In time-domain thermoreflectance, a modulated train of laser pulses heats a metal layer, and a delayed probe pulse reads its temperature. The signal has a part in phase with the modulation, $V_{in}$, and a part out of phase, $V_{out}$. These model curves show their ratio for a 60 nm film between metal and substrate; only film conductivity and delay vary.

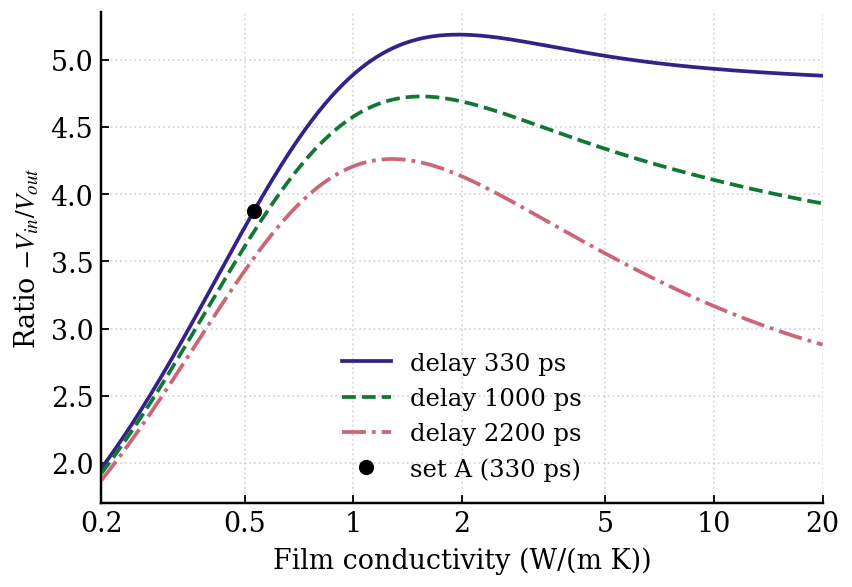

**1. At 1000 ps you measure a ratio of 4.5. What is the conductivity?**

The green curve reaches 4.5 twice, near 0.9 and 3.4 W/(m K). One ratio leaves two candidates.

**2. Can the 2200 ps curve decide?**

Yes. It gives about 4.2 for the first candidate and 3.8 for the second.

**3. Which delay suits a film between 5 and 20 W/(m K)?**

The longest. Across that range the 330 ps ratio drops from 5.03 to 4.88, only 3%, so a 3% error could hide a fourfold change in conductivity. At 2200 ps the drop is about 19%.

**4. At a peak, have both signals stopped responding to conductivity?**

Not necessarily. A flat ratio requires only

$$\frac{dV_{in}}{V_{in}}=\frac{dV_{out}}{V_{out}}.$$

Both signals may be changing by the same fraction. The ratio hides that shared change; the separate amplitudes would reveal it.

Time and hardware: the calculation behind this needed 0.24 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
